Dear colleague,

Here is how the free-particle node of three electrons on an equilateral triangle responds when you warm, enlarge, stretch, confine or turn the triangle. I take non-interacting electrons of mass $m$ with parallel spins in a plane, and write $\lambda=\hbar^2/2m$ and $t=1/k_BT$.

**The node**

The density matrix between a configuration $R=(\mathbf r_1,\dots,\mathbf r_N)$ and a reference configuration $R^*$ is a positive factor times

$$D=\det\left[e^{-(\mathbf r_i-\mathbf r_j^*)^2/4\lambda t}\right]=\sum_P \operatorname{sgn}P\;e^{-|R-PR^*|^2/4\lambda t},$$

where $PR^*$ is the image of $R^*$ under the permutation $P$. The node is $D=0$, and a path integral restricted by it keeps the paths from $R^*$ along which $D$ stays positive.

For $N=2$ the two terms cancel on the hyperplane $(\mathbf r_1-\mathbf r_2)\cdot(\mathbf r_1^*-\mathbf r_2^*)=0$ at every $t$. For any $N$ the nearest image dominates as $t\to0$, so the limiting nodes lie where the nearest even and nearest odd images are equally distant. For $N=3$ these two images differ by one pair exchange.

Put the reference sites at $\mathbf r_{1,2}^*=(\mp d/2,0)$ and $\mathbf r_3^*=(0,h)$; the triangle is equilateral for $h=\sqrt3\,d/2$. Hold electrons 1 and 2 on their sites and move the third to $(x,y)$. With $s=4\lambda t$, $p=e^{-d^2/s}$, $q=e^{-(d^2/4+h^2)/s}$ and $g_j=e^{-(\mathbf r_3-\mathbf r_j^*)^2/s}$,

$$D=\begin{vmatrix}1&p&q\\p&1&q\\g_1&g_2&g_3\end{vmatrix}=(1-p)\left[(1+p)g_3-q(g_1+g_2)\right].$$

The bracket vanishes on the curve

$$y=\frac{s}{2h}\ln\frac{\cosh(xd/s)}{\cosh(d^2/2s)},$$

which passes through both fixed electrons. As $t\to\infty$ it flattens to $y=0$. As $t\to0$ it becomes the V shape $y=(d/2h)(|x|-d/2)$, whose arms lie on the pair-exchange planes $(\mathbf r_3-\mathbf r_j)\cdot(\mathbf r_3^*-\mathbf r_j^*)=0$, $j=1,2$.

I measure the response by the depth $\delta=-y(0)$ of the node below the base:

$$\delta=\frac{d^2}{4h}f(\xi),\qquad f(\xi)=\frac{\ln\cosh\xi}{\xi},\qquad \xi=\frac{d^2}{8\lambda t}=\frac{md^2k_BT}{4\hbar^2}.$$

**What you can predict by reasoning**

Since $\ln\cosh\xi$ is the integral from $0$ to $\xi$ of the increasing, concave function $\tanh$, it lies between $\tfrac12\xi\tanh\xi$ and $\xi\tanh\xi$. Hence $f<1$, and

$$\eta=\frac{\mathrm d\ln f}{\mathrm d\ln\xi}=\frac{\xi\tanh\xi}{\ln\cosh\xi}-1$$

lies between 0 and 1. Multiplying $\xi$ by any factor therefore multiplies $f$ by a number between 1 and that factor. Freezing $\eta$ at its starting value gives an estimate within these bounds.

1. **Double the temperature.** The Gaussians narrow and the node moves toward the V. The depth grows by a factor between 1 and 2, estimated as $2^\eta$. Doubling the mass does the same.

2. **Enlarge the triangle by a factor $k>1$**, the fixed electrons following their sites. The prefactor $d^2/4h$ gains $k$ and $\xi$ gains $k^2$. The depth grows by a factor between $k$ and $k^3$, estimated as $k^{1+2\eta}$.

3. **Raise the apex alone, $h\to kh$.** The height does not enter $\xi$, so the depth is multiplied by $1/k$ at every temperature.

4. **Add a parabolic well $\tfrac12m\omega^2r^2$.** Each matrix entry becomes Mehler's oscillator kernel: a positive row factor times a positive column factor times $\exp[m\omega\,\mathbf r_i\cdot\mathbf r_j^*/(\hbar\sinh\hbar\omega t)]$. The free entry has the same form with $\exp[m\,\mathbf r_i\cdot\mathbf r_j^*/(\hbar^2t)]$. Row and column factors do not move the node, and they absorb any shift of the well's centre. The node is thus the free one at $t'=\sinh(\hbar\omega t)/\hbar\omega>t$. The depth is multiplied by a factor between $t/t'$ and 1, estimated as $(t/t')^\eta$. Since $t'/t\to1$ as $t\to0$, the well leaves the limiting V in place.

**What the calculation gives**

Take a model semiconductor channel with an assumed mass of 0.2 electron masses, a side of 50 nm and a temperature of 10 K. Then $\xi$ = 1.41, $\eta$ = 0.614 and $\delta$ = 7.94 nm. I use $k$ = 1.1 and an assumed well with $\hbar\omega$ = 1 meV.

| Change | Predicted depth ratio | Estimate | Calculated ratio | Shift of $\delta$ (nm) |
|---|---|---|---|---|
| Double $T$ | 1 to 2 | 1.53 | 1.37 | +2.97 |
| Enlarge | 1.1 to 1.33 | 1.24 | 1.23 | +1.80 |
| Raise apex | 0.909 | 0.909 | 0.909 | −0.722 |
| Add well | 0.806 to 1 | 0.876 | 0.867 | −1.05 |

The estimate for warming overshoots, because $\eta$ falls to 0.313 over that step. No warming takes the depth beyond $d^2/4h$ = 14.4 nm. The well moves the node as much as cooling to 8.06 K would.

All the nodal curves cross the base at the fixed electron, $x$ = 25 nm, and warming bends them from the flat base toward the V, whose tip lies 14.4 nm below it at $x=0$. The node is even in $x$, so I plot only its right half, for the equilateral triangle of side 50 nm and a mass of 0.2 electron masses. At 10 K you can see the well with $\hbar\omega$ = 1 meV pull the node back toward the base, reducing its depth from 7.94 to 6.89 nm.

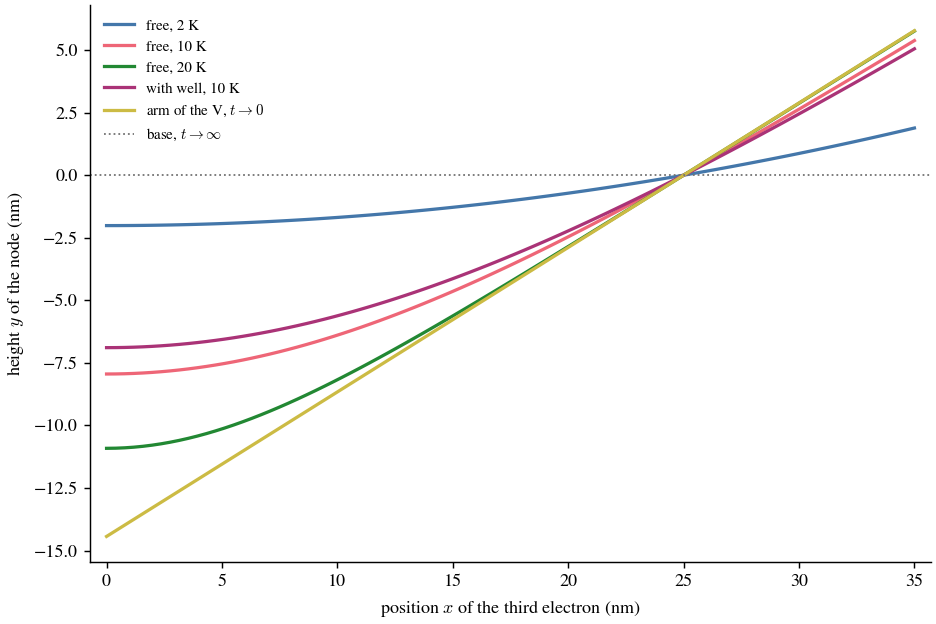

**Turning the triangle**

Finally, return to the free equilateral case and rotate all three electrons by $\theta$ about the centre, leaving $R^*$ in place. Then $(\mathbf r_i-\mathbf r_j)\cdot(\mathbf r_i^*-\mathbf r_j^*)=d^2\cos\theta$, so you reach all three pair-exchange planes of $R^*$ at $\theta=\pi/2$. There, however, the nearest image is a cyclic permutation, which is even and lies a further $\pi/6$ ahead. Its term predicts that $D$ stays positive and falls to about $e^{-4\xi(1-\cos(\pi/6))}$ = 0.469 of its starting value.

For the calculation, the squared distances $|R-PR^*|^2$ are $2d^2[1-\cos(\theta-2\pi n/3)]$, $n=0,1,2$, for the even images and $2d^2$ for each odd one. Therefore

$$D(\theta)=e^{-4\xi}\left[\sum_{n=0}^{2}e^{4\xi\cos(\theta-2\pi n/3)}-3\right],$$

and $D(\pi/2)/D(0)$ = 0.467. The three cosines sum to zero and are never all equal, so the inequality of arithmetic and geometric means gives $D>0$ at every angle and temperature. You can turn the triangle through $2\pi/3$, exchanging the three electrons cyclically, without meeting the node.